Dear colleague,

The areal density of vortices in an equilibrium superfluid gives its rotation rate, once the mass of the condensed constituent is known. Below, a rate is read from a lattice in paired fermionic $^{6}$Li and carried over to a cloud of bosonic $^{23}$Na. The first version is wrong; the mended one gives a sodium lattice of more than a hundred vortices.

\section*{The two clouds}

The clouds are prepared in separate runs at zero temperature. In each run a weak drive rotates about the $z$ axis at the same rate $\Omega>0$, and the cloud comes to equilibrium in the rotating frame. The traps are axially symmetric and the potential of the drive is omitted. All vortices are singly quantised, parallel to $z$ and of the same sign. The lithium cloud sits in its own trap, whose transverse frequency lies above $\Omega$.

The atomic masses are $m_F=$ 6.015 amu for $^{6}$Li and $m_B=$ 22.990 amu for $^{23}$Na. The made-up reading from the lithium run is a vortex density $n_p=$ 0.021 per $\mu$m$^2$, taken in the trap. The sodium trap has $\omega_\perp/2\pi=$ 80 Hz and $\omega_z/2\pi=$ 20 Hz, and it holds 50 million atoms. For their scattering length I take an assumed value, $a=$ 3 nm, so the cloud sizes and vortex counts below are those of a model.

\section*{The attempt, which is wrong}

This section contains an error, and its answer is false. Let $S$ be the phase of the lithium order parameter. The attempt writes the superfluid velocity as
\begin{equation}
\mathbf v=\frac{\hbar}{m_F}\nabla S .
\label{eq:bad}
\end{equation}
Since $S$ changes by $2\pi$ around one vortex, each vortex carries the circulation $h/m_F$. On a scale that holds many vortices the flow is taken as rigid rotation, with circulation $2\pi r^2\Omega$ around a circle of radius $r$. The circle encloses $\pi r^2 n_p$ vortices, so
\begin{equation}
\pi r^2 n_p\,\frac{h}{m_F}=2\pi r^2\Omega_{\rm w},
\qquad
\Omega_{\rm w}=\frac{\pi\hbar n_p}{m_F}.
\label{eq:badrate}
\end{equation}
The subscript marks the wrong value. With the reading above, $\Omega_{\rm w}/2\pi=$ 111 Hz. For sodium at this rate the same count, now with mass $m_B$, gives
\begin{equation}
n_{B,\rm w}=\frac{m_B\Omega_{\rm w}}{\pi\hbar}=\frac{m_B}{m_F}\,n_p ,
\label{eq:badna}
\end{equation}
or 0.0803 vortices per $\mu$m$^2$. This is the wrong answer.

\section*{The symptom}

Put the rate into the sodium trap. Let $\rho$ be the mass density and $\mathbf v$ the velocity averaged over many vortices. The energy from the flow around each vortex, relative to this average, is omitted. In the rotating frame the quantity to minimise is $E'=E-\Omega L$, where $L$ is the angular momentum about $z$. With $\boldsymbol{\Omega}=\Omega\hat{\mathbf z}$ and $r_\perp$ the distance from the axis, its velocity-dependent part has the density
\begin{equation}
\frac{\rho v^2}{2}-\rho\,\boldsymbol{\Omega}\cdot(\mathbf r\times\mathbf v)
=\frac{\rho}{2}\left|\mathbf v-\boldsymbol{\Omega}\times\mathbf r\right|^2
-\frac{\rho\,\Omega^2r_\perp^2}{2}.
\label{eq:square}
\end{equation}
The square vanishes for $\mathbf v=\boldsymbol{\Omega}\times\mathbf r$. This justifies rigid rotation in both clouds, since the step uses the mass density and makes no reference to pairing. The last term joins the trap potential. A sodium atom therefore sees
\begin{equation}
V_{\rm eff}=\frac{m_B}{2}\left[(\omega_\perp^2-\Omega^2)r_\perp^2+\omega_z^2z^2\right].
\label{eq:veff}
\end{equation}

If $\Omega>\omega_\perp$, the transverse part falls without bound. Moving the whole cloud away from the axis, at unchanged shape and with the rigid-rotation velocity, then lowers $E'$ without bound, because the interaction energy stays the same. No equilibrium exists. The attempt gives $\Omega_{\rm w}/2\pi=$ 111 Hz in a trap of 80 Hz, which contradicts the premise that the sodium cloud is in equilibrium. The contradiction involves neither the number of sodium atoms nor their scattering length, so the assumed value of $a$ cannot remove it.

\section*{The faulty line}

Rigid rotation has just been derived, and the number of vortices in a circle is a matter of counting. What remains is the circulation of one vortex, which rests on Eq.~(\ref{eq:bad}). That equation uses the mass of an atom, while the phase belongs to a pair.

A neutral atom has as many electrons as protons, so the parity of its neutron number decides its statistics. With 3 neutrons $^{6}$Li is a fermion; with 12 neutrons $^{23}$Na is a boson. The lithium order parameter is a pair amplitude $F(\mathbf r_1,\mathbf r_2)$, formed from two atoms in different internal states. Give a resting cloud the uniform velocity $\mathbf u$. At a fixed time each atom contributes a factor $\exp(i m_F\mathbf u\cdot\mathbf r_j/\hbar)$, and with the pair centre $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$ the amplitude becomes
\begin{equation}
F\;\longrightarrow\;
e^{i m_F\mathbf u\cdot(\mathbf r_1+\mathbf r_2)/\hbar}F
=e^{2i m_F\mathbf u\cdot\mathbf X/\hbar}F .
\label{eq:boost}
\end{equation}
The phase gradient with respect to $\mathbf X$ is $2m_F\mathbf u/\hbar$. For a phase that varies slowly in space the same relation holds locally, and Eq.~(\ref{eq:bad}) must be replaced by
\begin{equation}
\mathbf v=\frac{\hbar}{M}\nabla S,
\qquad
M=2m_F\ \mbox{for lithium pairs},
\qquad
M=m_B\ \mbox{for sodium atoms}.
\label{eq:good}
\end{equation}
The sodium order parameter carries a single factor of the boost, which gives the last entry.

\section*{The mended derivation}

The order parameter is single-valued, so its phase changes by $2\pi$ around a singly quantised vortex and the circulation is $h/M$. Equating the circulation of $\pi r^2n_v$ vortices to that of rigid rotation gives Feynman's density,
\begin{equation}
\pi r^2 n_v\,\frac{h}{M}=2\pi r^2\Omega,
\qquad
n_v=\frac{M\Omega}{\pi\hbar}.
\label{eq:feynman}
\end{equation}
Applied to the lithium reading and then to sodium, it yields
\begin{equation}
\Omega=\frac{\pi\hbar n_p}{2m_F},
\qquad
n_B=\frac{m_B\Omega}{\pi\hbar}=\frac{m_B}{2m_F}\,n_p .
\label{eq:rate}
\end{equation}
The rate is $\Omega/2\pi=$ 55.4 Hz, or 0.693 of $\omega_\perp$, and the sodium cloud is confined. Its vortex density is 0.0401 per $\mu$m$^2$.

The size of the cloud follows from the Thomas--Fermi form, in which the energy of density gradients is omitted. Let $n$ be the number density of sodium atoms, $\mu$ their chemical potential in the rotating frame and $g=4\pi\hbar^2a/m_B$ the coupling constant. Minimising $E'$ at fixed atom number gives $gn=\mu-V_{\rm eff}$ wherever the right side is positive, and $n=0$ elsewhere. With $q=1-\Omega^2/\omega_\perp^2$,
\begin{equation}
n=\frac{\mu}{g}\left(1-\frac{r_\perp^2}{R_\perp^2}-\frac{z^2}{R_z^2}\right),
\quad
R_\perp^2=\frac{2\mu}{m_B\omega_\perp^2q},
\quad
R_z^2=\frac{2\mu}{m_B\omega_z^2}.
\label{eq:tf}
\end{equation}
Scaling each coordinate by its radius turns the ellipsoid into a unit ball. With $s$ the distance from its centre, the atom number is
\begin{equation}
N=\frac{\mu}{g}R_\perp^2R_z\int_0^1 4\pi s^2(1-s^2)\,ds
=\frac{8\pi}{15}\,\frac{\mu}{g}\,R_\perp^2R_z .
\label{eq:norm}
\end{equation}
The right side is proportional to $\mu^{5/2}/q$. At fixed $N$ this gives $\mu\propto q^{2/5}$, and the radii follow from Eq.~(\ref{eq:tf}):
\begin{equation}
\mu=\mu_0\,q^{2/5},
\qquad
R_\perp=R_{\perp0}\,q^{-3/10},
\qquad
R_z=R_{z0}\,q^{1/5}.
\label{eq:scaling}
\end{equation}
The subscript 0 denotes the cloud at rest. Solving Eq.~(\ref{eq:norm}) at $q=1$ gives
\begin{equation}
\mu_0=\frac{\hbar\bar\omega}{2}\left(\frac{15Na}{\ell}\right)^{2/5},
\qquad
\bar\omega=(\omega_\perp^2\omega_z)^{1/3},
\qquad
\ell=\sqrt{\frac{\hbar}{m_B\bar\omega}} .
\label{eq:mu0}
\end{equation}

In the model cloud, rotation widens $R_\perp$ from 27.9 to 34.0 $\mu$m and shortens $R_z$ from 112 to 98.0 $\mu$m. The chemical potential drops to 0.770 of its value at rest. Counting the vortices that cross the midplane inside $R_\perp$ gives
\begin{equation}
N_v=\pi R_\perp^2n_B=\frac{m_B\Omega R_\perp^2}{\hbar},
\label{eq:count}
\end{equation}
which is 146 for this cloud.

The angular momentum per atom is $m_B\Omega\langle r_\perp^2\rangle$. In the unit ball the mean of $s^2$, weighted with $1-s^2$, is $(2/35)/(2/15)=3/7$. Two of the three equivalent directions are transverse, hence $\langle r_\perp^2\rangle=2R_\perp^2/7$ and
\begin{equation}
\frac{L}{N}=\frac{2}{7}\,m_B\Omega R_\perp^2=\frac{2}{7}\,\hbar N_v .
\label{eq:L}
\end{equation}
For the model cloud this is 41.6 $\hbar$ per atom.

Thermodynamics gives the same result by another route. At fixed trap frequencies $dE'=\mu\,dN-L\,d\Omega$. Since $\mu\propto N^{2/5}$, integration over $N$ gives $E'=5\mu N/7$, and therefore
\begin{equation}
\frac{L}{N}=-\frac{5}{7}\,\frac{\partial\mu}{\partial\Omega}
=\frac{4\mu_0\Omega}{7\omega_\perp^2}\,q^{-3/5}
=\frac{2}{7}\,m_B\Omega R_\perp^2 .
\label{eq:thermo}
\end{equation}

\section*{The size of the error}

Equations~(\ref{eq:badrate}) and (\ref{eq:rate}) differ by a factor of 2 in the rate, and the sodium vortex density inherits that factor. The wrong rate leaves no equilibrium radius with which to form a count, so I compare the two densities over the correct area $\pi R_\perp^2$. The wrong density would place 291 vortices where the mended calculation has 146. In a triangular lattice the area per vortex is $\sqrt3\,b^2/2$, with $b$ the distance between neighbours. The correct spacing is 5.36 $\mu$m; the wrong density would give 3.79 $\mu$m, smaller by the factor $1/\sqrt2$.

The shape of the sodium cloud provides a test of the rate that contains no mass. Dividing the radii in Eq.~(\ref{eq:tf}) and solving for $\Omega$ gives
\begin{equation}
\Omega=\omega_\perp\sqrt{1-\left(\frac{\omega_zR_z}{\omega_\perp R_\perp}\right)^2}.
\label{eq:aspect}
\end{equation}
At rest the ratio $R_z/R_\perp$ equals $\omega_\perp/\omega_z=$ 4; at the mended rate it is 2.88. Both radii must be taken in the trap. With $\Omega$ from this ratio and $n_p$ from the lithium run, Eq.~(\ref{eq:feynman}) gives $M=\pi\hbar n_p/\Omega$. For the mended rate this is 12.03 amu, the mass of two lithium atoms.

The aspect ratio $R_z/R_\perp$ of the sodium cloud is plotted against the rotation rate $\Omega/2\pi$, with the trap frequencies held at $\omega_\perp/2\pi=$ 80 Hz and $\omega_z/2\pi=$ 20 Hz. It falls slowly at first and steeply as $\Omega$ approaches $\omega_\perp$. The marked lines cross on the curve at the mended rate, where the ratio is 2.88.

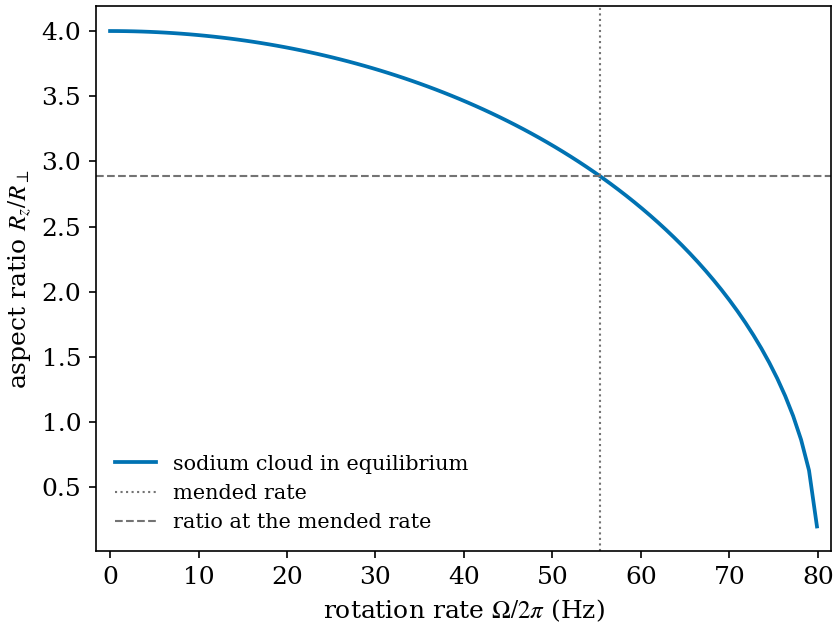

